\section{Bias stability window of a tunnel diode}

\subsection{Circuit and premises}

A tunnel diode is connected to a source of constant voltage $V_b$. The circuit is described by four premises.
\begin{enumerate}
\item The circuit is a single lumped loop in which an ideal source, a resistance $R>0$, an inductance $L>0$ and the diode junction are in series. The constants $R$ and $L$ are totals that include the source, the load, the wiring and the contacts of the diode.
\item The junction is a conducting branch in parallel with a constant capacitance $C>0$. Any capacitance connected directly across the junction is counted in $C$.
\item The current in the conducting branch follows the junction voltage $V$ without delay and equals $f(V)$. The characteristic $f$ is independent of time and twice continuously differentiable, with $f(0)=0$ and $f(V)>0$ for $V>0$.
\item The circuit contains no noise source. A disturbance is a change of the initial current and voltage.
\end{enumerate}
The voltage $V$ is positive for forward bias, and the loop current $I$ is positive when it flows from the source into the anode. The imaginary unit is $j$, sinusoidal quantities vary as $e^{j\omega t}$, a dot denotes a time derivative and a prime a derivative with respect to voltage.

Kirchhoff's voltage law for the loop and his current law at the anode give
\begin{equation}
L\dot I=V_b-RI-V,\qquad C\dot V=I-f(V).
\label{eq:td-state}
\end{equation}
The pair $(I,V)$ is therefore the state of the circuit. A bias point is a time-independent solution $(I_0,V_0)$. Setting both derivatives to zero and eliminating the current gives
\begin{equation}
I_0=f(V_0),\qquad g(V_0)=0,\qquad g(V)\equiv V+Rf(V)-V_b .
\label{eq:td-bias}
\end{equation}
The zeros of $g$ are the intersections of the characteristic with the load line $I=(V_b-V)/R$. Any chosen $V_0$ becomes a bias point when $V_b=V_0+Rf(V_0)$. Whenever $R$ is varied at a fixed bias point below, $V_b$ is readjusted in this way.

The differential conductance at the bias point is $G=f'(V_0)$. The negative-resistance region is the set of voltages where $G<0$, and there we write
\begin{equation}
G=-\frac{1}{R_n},\qquad R_n>0 .
\label{eq:td-Rn}
\end{equation}
Thus $R_n$ is the magnitude of the differential resistance, and it depends on the bias point.

\subsection{Definition of stability and linearisation}

Let $i=I-I_0$ and $v=V-V_0$ be the deviations from the bias point, and measure their size by $N=(Li^2+Cv^2)^{1/2}$. The point is stable in the sense of Lyapunov if $N(t)$ stays below any prescribed bound for all $t\ge0$ provided that $N(0)$ is small enough; otherwise it is unstable. It is exponentially stable if there are positive constants $\delta$, $K$ and $\gamma$ such that
\begin{equation}
N(t)\le K\,N(0)\,e^{-\gamma t}\qquad\text{for all } t\ge 0 \text{ whenever } N(0)<\delta .
\label{eq:td-def}
\end{equation}
The stability window is defined as the set of values of $R$ for which the bias point is exponentially stable.

By Taylor's theorem, $f(V_0+v)=I_0+Gv+O(v^2)$. When this is inserted in Eq.~\eqref{eq:td-state}, the constant terms cancel by Eq.~\eqref{eq:td-bias}, and the terms of first order are
\begin{equation}
\frac{d}{dt}\begin{pmatrix} i\\ v\end{pmatrix}
=A\begin{pmatrix} i\\ v\end{pmatrix},\qquad
A=\begin{pmatrix} -R/L & -1/L\\ 1/C & -G/C\end{pmatrix}.
\label{eq:td-lin}
\end{equation}
The right-hand sides of Eq.~\eqref{eq:td-state} are continuously differentiable and do not contain the time, so Lyapunov's linearisation theorem applies. It states that the bias point of the nonlinear circuit is exponentially stable if and only if every eigenvalue of $A$ has a negative real part, and that the point is unstable if an eigenvalue has a positive real part.

A solution of Eq.~\eqref{eq:td-lin} proportional to $e^{st}$ exists when $s$ is an eigenvalue of $A$, that is, when $(s+R/L)(s+G/C)+1/(LC)=0$. Multiplying out gives the characteristic equation
\begin{equation}
s^2+a_1s+a_0=0,\qquad
a_1=\frac{R}{L}+\frac{G}{C},\qquad
a_0=\frac{1+RG}{LC}.
\label{eq:td-char}
\end{equation}

\subsection{The window and the bound on the inductance}

The roots $s_+$ and $s_-$ of Eq.~\eqref{eq:td-char} obey
\begin{equation}
s_++s_-=-a_1,\qquad s_+s_-=a_0 .
\label{eq:td-vieta}
\end{equation}
Because the coefficients are real, the roots are either both real or a complex conjugate pair. Suppose first that both have negative real parts. Their sum is then negative, so $a_1>0$. Their product is either the product of two negative numbers or the squared modulus of a nonzero complex number, so $a_0>0$.

Suppose conversely that $a_1>0$ and $a_0>0$. If the roots are complex, their common real part is $-a_1/2$, which is negative. If they are real, the positive product gives them the same sign, and the negative sum makes this sign negative. Hence the bias point is exponentially stable if and only if
\begin{equation}
a_1>0\quad\text{and}\quad a_0>0 .
\label{eq:td-hurwitz}
\end{equation}
For $G\ge0$ both coefficients are positive for all positive $R$, $L$ and $C$, so a bias point on a rising branch of the characteristic is exponentially stable whatever their values.

In the negative-resistance region, Eq.~\eqref{eq:td-Rn} turns the coefficients into
\begin{equation}
a_1=\frac{1}{L}\left(R-\frac{L}{R_nC}\right),\qquad
a_0=\frac{R_n-R}{R_nLC}.
\label{eq:td-coef}
\end{equation}
The condition $a_1>0$ bounds $R$ from below, and the condition $a_0>0$ bounds it from above. Under the four premises, a bias point in the negative-resistance region is therefore exponentially stable if and only if
\begin{equation}
\boxed{\;\frac{L}{R_nC}<R<R_n\;}
\label{eq:td-window}
\end{equation}
A resistance that satisfies both inequalities exists if and only if the lower edge lies below the upper one. Multiplying $L/(R_nC)<R_n$ by the positive quantity $R_nC$ gives
\begin{equation}
\boxed{\;L<R_n^2C\;}
\label{eq:td-Lmax}
\end{equation}
The product of the two edges is $L/C$. Their geometric mean is thus $\sqrt{L/C}$, independently of $R_n$, and the choice $R=\sqrt{L/C}$ lies inside the window whenever Eq.~\eqref{eq:td-Lmax} holds.

If $R>R_n$, the product of the roots is negative, so the roots are real and one of them is positive. If $R<L/(R_nC)$, their sum is positive, so at least one has a positive real part. The bias point is unstable in both cases, and Eq.~\eqref{eq:td-window} with $\le$ in place of $<$ is consequently necessary for stability in the sense of Lyapunov. For $L>R_n^2C$ every $R$ falls under at least one of the two cases, and no series resistance stabilises the point.

\subsection{The two edges}

Let Eq.~\eqref{eq:td-Lmax} hold, so that the window is open. At the upper edge $R=R_n$ we have $a_0=0$ and $a_1>0$, and the roots are $0$ and $-a_1$. Differentiating $g$ gives
\begin{equation}
g'(V_0)=1-\frac{R}{R_n}=LC\,a_0 ,
\label{eq:td-slope}
\end{equation}
so at this edge the load line is tangent to the characteristic. Beyond it the bias point is a saddle, with one mode that decays and one that grows without oscillating.

At the lower edge $R=L/(R_nC)$ we have $a_1=0$, and Eq.~\eqref{eq:td-char} becomes $s^2+a_0=0$. Inserting this resistance in $a_0$ gives $s_\pm=\pm j\omega_0$, with
\begin{equation}
\omega_0^2=\frac{1}{LC}-\frac{1}{R_n^2C^2},
\label{eq:td-w0}
\end{equation}
which is positive by Eq.~\eqref{eq:td-Lmax}. The linearised circuit then oscillates with constant amplitude.

The lower edge expresses a balance of power. Multiply the first row of Eq.~\eqref{eq:td-lin} by $Li$ and the second by $Cv$, and add them. The terms in $iv$ cancel, leaving
\begin{equation}
\frac{d}{dt}\left(\frac{Li^2}{2}+\frac{Cv^2}{2}\right)=\frac{v^2}{R_n}-Ri^2 .
\label{eq:td-power}
\end{equation}
The junction feeds the deviation at the rate $v^2/R_n$, and the resistor drains it at the rate $Ri^2$. For a sinusoidal $v$ of angular frequency $\omega_0$, the two terms of $i=C\dot v-v/R_n$ are in quadrature, so the averages over a period obey
\begin{equation}
\langle i^2\rangle=\left(\omega_0^2C^2+\frac{1}{R_n^2}\right)\langle v^2\rangle=\frac{C}{L}\,\langle v^2\rangle .
\label{eq:td-avg}
\end{equation}
The average of the right-hand side of Eq.~\eqref{eq:td-power} then vanishes when $RC/L=1/R_n$, which is the lower edge.

\subsection{Decay rate inside the window}

Introduce the time constant $\tau=R_nC$ and the dimensionless quantities
\begin{equation}
r=\frac{R}{R_n},\qquad \lambda=\frac{L}{R_n^2C},\qquad p=s\tau .
\label{eq:td-scaled}
\end{equation}
The window reads $\lambda<r<1$. Multiplying Eq.~\eqref{eq:td-char} by $LC=\lambda\tau^2$ gives $\lambda p^2+(r-\lambda)p+1-r=0$. The discriminant is $(r-\lambda)^2-4\lambda(1-r)=(r+\lambda)^2-4\lambda$, so the roots are
\begin{equation}
s_\pm=\frac{\lambda-r\pm\sqrt{(r+\lambda)^2-4\lambda}}{2\lambda\tau}.
\label{eq:td-roots}
\end{equation}
For $\lambda<1$ they are complex below $r_c=2\sqrt\lambda-\lambda$, equal at $r_c$ and real above it. This point of critical damping lies inside the window, because $r_c-\lambda=2\sqrt\lambda\,(1-\sqrt\lambda)$ and $1-r_c=(1-\sqrt\lambda)^2$ are both positive.

Define the decay rate $\Gamma$ as the smaller of the two numbers $-\mathrm{Re}\,s_\pm$. For $\lambda<r\le r_c$, Eq.~\eqref{eq:td-roots} gives $\Gamma\tau=(r-\lambda)/(2\lambda)$, which rises with $r$ and reaches $1/\sqrt\lambda-1$ at $r_c$. For $r_c<r<1$ both roots are real and negative, and the smaller magnitude cannot exceed the geometric mean of the two. Therefore
\begin{equation}
\Gamma\tau\le\sqrt{\frac{1-r}{\lambda}}<\sqrt{\frac{1-r_c}{\lambda}}=\frac{1}{\sqrt\lambda}-1 .
\label{eq:td-overdamped}
\end{equation}
The decay rate is thus greatest at critical damping. In the original variables, the resistance and the rate at this optimum are
\begin{equation}
R_c=2\sqrt{\frac{L}{C}}-\frac{L}{R_nC},\qquad
\Gamma_{\max}=\frac{1}{\sqrt{LC}}-\frac{1}{R_nC}.
\label{eq:td-opt}
\end{equation}
As $L$ rises to $R_n^2C$, the width of the window and the greatest decay rate both tend to zero. Solving $\Gamma_{\max}\ge\Gamma_0$ for $L$ shows that a prescribed rate $\Gamma_0>0$ can be reached if and only if $L\le R_n^2C/(1+\Gamma_0\tau)^2$.

\subsection{The window in terms of the loop impedance}

For small signals the junction has the admittance $j\omega C-1/R_n$. Adding its reciprocal to $R+j\omega L$ and separating real and imaginary parts gives the impedance seen by the source,
\begin{equation}
Z(\omega)=R-\frac{R_n}{1+\omega^2\tau^2}
+j\omega\left(L-\frac{R_n^2C}{1+\omega^2\tau^2}\right).
\label{eq:td-Z}
\end{equation}
For $r<1$ the real part is negative below, and positive above, the resistive cut-off frequency $\omega_r$. For $\lambda<1$ the imaginary part has one zero at positive frequency, the self-resonance, which coincides with $\omega_0$ of Eq.~\eqref{eq:td-w0}. Setting each part to zero gives
\begin{equation}
\omega_r=\frac{1}{\tau}\sqrt{\frac1r-1},\qquad
\omega_0=\frac{1}{\tau}\sqrt{\frac1\lambda-1}.
\label{eq:td-freq}
\end{equation}
The inequality $r>\lambda$ is equivalent to $\omega_r<\omega_0$. The window is therefore the condition that both frequencies are real and $0<\omega_r<\omega_0$. Since $Z(0)=R-R_n$ and $Z(\omega_0)=R-L/(R_nC)$, the net resistance of a loop inside the window is negative at zero frequency and positive at self-resonance.

\subsection{Large disturbances}

Assume in addition that the slope $f'$ takes its least value, $-1/R_*<0$, at a single voltage $V_*$. Every point of the negative-resistance region then has $R_n\ge R_*$, so its window contains the window at $V_*$. All points of the characteristic are consequently exponentially stable, with one and the same $R$, if and only if
\begin{equation}
\frac{L}{R_*C}<R<R_* .
\label{eq:td-global}
\end{equation}

This condition also makes disturbances of any size decay. To show this, insert $I=C\dot V+f(V)$ in the first of Eqs.~\eqref{eq:td-state}, which gives
\begin{equation}
LC\,\ddot V+\left[RC+Lf'(V)\right]\dot V+g(V)=0 .
\label{eq:td-lienard}
\end{equation}
The upper inequality in Eq.~\eqref{eq:td-global} gives $g'\ge1-R/R_*>0$ at all voltages, so $g$ has one zero $V_0$ for each $V_b$. Define
\begin{equation}
W=\frac{LC}{2}\,\dot V^2+\int_{V_0}^{V}g(u)\,du .
\label{eq:td-W}
\end{equation}
The integral is at least $(1-R/R_*)(V-V_0)^2/2$. Hence $W$ vanishes at the bias point, is positive elsewhere, and grows without bound with the distance from that point in the $(V,\dot V)$ plane. Differentiating $W$ and using Eq.~\eqref{eq:td-lienard} gives
\begin{equation}
\dot W=\dot V\left[LC\,\ddot V+g(V)\right]=-\left[RC+Lf'(V)\right]\dot V^2 .
\label{eq:td-Wdot}
\end{equation}
The last bracket is at least $RC-L/R_*$, which is positive by the lower inequality in Eq.~\eqref{eq:td-global}. Thus $W$ cannot increase, and every trajectory is bounded. By LaSalle's invariance principle, each trajectory approaches the largest invariant set on which $\dot W=0$. On that set $\dot V=0$ at all times, hence $\ddot V=0$, and Eq.~\eqref{eq:td-lienard} requires $g(V)=0$. Every initial state therefore relaxes to the bias point.

The same argument applies on the lower edge, $R=L/(R_*C)<R_*$, with $V_0=V_*$. The bracket is then positive except at $V_*$, and a trajectory with $\dot V\ne0$ cannot remain at that voltage, so the invariant set is still the bias point. This point is stable in the sense of Lyapunov and attracts every trajectory, although its roots $\pm j\omega_0$ exclude exponential stability. 

\subsection{Several bias points}

Take a bias point with $V_0>0$ in the negative-resistance region, and let $R>R_n$. By Eq.~\eqref{eq:td-slope}, $g$ is positive just below $V_0$ and negative just above it. The third premise gives $V_b>V_0$, together with $g(0)=-V_b<0$ and $g(V_b)=Rf(V_b)>0$. By the intermediate value theorem, $g$ has a further zero between $0$ and $V_0$ and another between $V_0$ and $V_b$. If both lie on rising branches, Eq.~\eqref{eq:td-hurwitz} makes them exponentially stable, and the circuit can store one bit. For $R<R_*$ there is a single bias point, so a resistor-loaded cell that stores a bit lies outside the range of Eq.~\eqref{eq:td-global}.

\subsection{Numerical illustration}

Consider a model of a Si/SiGe tunnel diode in a memory cell, with a total capacitance $C=100$~fF across the junction. We assume a loop inductance $L=1$~nH and the characteristic
\begin{equation}
f(V)=I_1\,x\,e^{1-x}+I_2\left(e^{x}-1\right),\qquad x=\frac{V}{V_1},
\label{eq:td-model}
\end{equation}
with the assumed parameters $I_1=1$~mA, $I_2=0.001$~mA and $V_1=100$~mV. All results below are those of this model. The derivatives of the characteristic are
\begin{equation}
f'=\frac{I_1(1-x)e^{1-x}+I_2e^{x}}{V_1},\qquad
f''=\frac{e^{x}}{V_1^2}\left[I_2-I_1(2-x)e^{1-2x}\right].
\label{eq:td-deriv}
\end{equation}
The function $(2-x)e^{1-2x}$ falls monotonically from infinity to zero as $x$ rises to $2$, and is negative beyond. Hence $f''$ changes sign once, from negative to positive, and its zero is the single point of least slope. Solving for this zero gives $V_*=198$~mV, where the current is $0.749$~mA and $R_*=277~\Omega$.

We bias the diode at this point, so that $R_n=R_*$ and $\tau=27.7$~ps. The inductance limit is $R_n^2C=7.69$~nH, giving $\lambda=0.130$. The window is open, and Eq.~\eqref{eq:td-window} becomes
\begin{equation}
36.1~\Omega<R<277~\Omega .
\label{eq:td-num}
\end{equation}
The self-resonance lies at $\omega_0/2\pi=14.8$~GHz. By Eq.~\eqref{eq:td-opt}, the fastest decay occurs at $R_c=164~\Omega$, where $1/\Gamma_{\max}=15.6$~ps. Table~\ref{tab:td} lists the roots from Eq.~\eqref{eq:td-roots} for five resistances.

\begin{table}[ht]
\centering
\caption{Source voltage and roots for the model diode biased at $V_*$.}
\label{tab:td}
\begin{tabular}{rrll}
\hline
$R$ ($\Omega$) & $V_b$ (mV) & $s_\pm$ (ns$^{-1}$) & Small disturbance\\
\hline
20 & 213 & $8.03\pm 96.0\,j$ & growing oscillation\\
100 & 273 & $-32.0\pm 73.3\,j$ & damped oscillation\\
164 & 321 & $-63.9$ (double) & critically damped\\
250 & 385 & $-4.71$, $-209$ & overdamped\\
1000 & 947 & $26.3$, $-990$ & growth from a saddle\\
\hline
\end{tabular}
\end{table}

For $R=20~\Omega$ the resistive cut-off is $\omega_r/2\pi=20.6$~GHz, above the self-resonance, and the point is unstable. For $R=100~\Omega$ it is $7.64$~GHz, below the self-resonance, and the point is exponentially stable. The three middle rows satisfy Eq.~\eqref{eq:td-global}, so with these resistances the circuit returns to $V_*$ from any initial state.

A sharp peak at critical damping tops each curve of the decay rate $\Gamma$ against $R$, drawn from Eq.~\eqref{eq:td-roots} for three inductances at fixed $R_n=277~\Omega$ and $C=100$~fF; the window is the range where $\Gamma>0$. Raising $L$ from $1$~nH to $3$~nH lowers the peak and moves the lower edge from $36.1~\Omega$ to $108~\Omega$, while the upper edge stays at $R_n$. At $L=R_n^2C=7.69$~nH the peak only touches zero, and the window has closed.

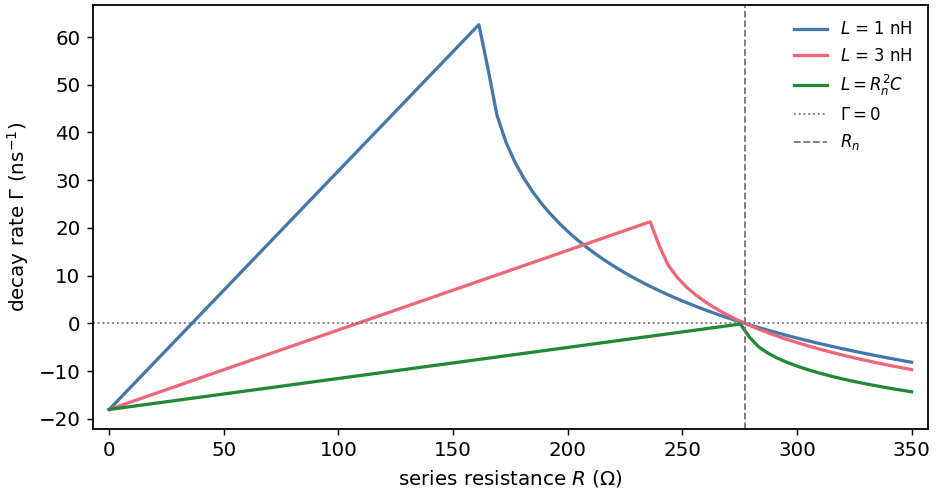

The last row is the storage condition. Since $g''=Rf''$ has one zero, Rolle's theorem allows at most three bias points. Besides $V_*$, Eq.~\eqref{eq:td-bias} gives $58.8$~mV and $577$~mV, with differential conductances of $6.24$~mS and $2.82$~mS. Both conductances are positive, so these two points are the exponentially stable states of the cell. The point $V_*$ between them lies above the upper edge of its window, and the growing mode of a small deviation from it has a time constant of $38.0$~ps.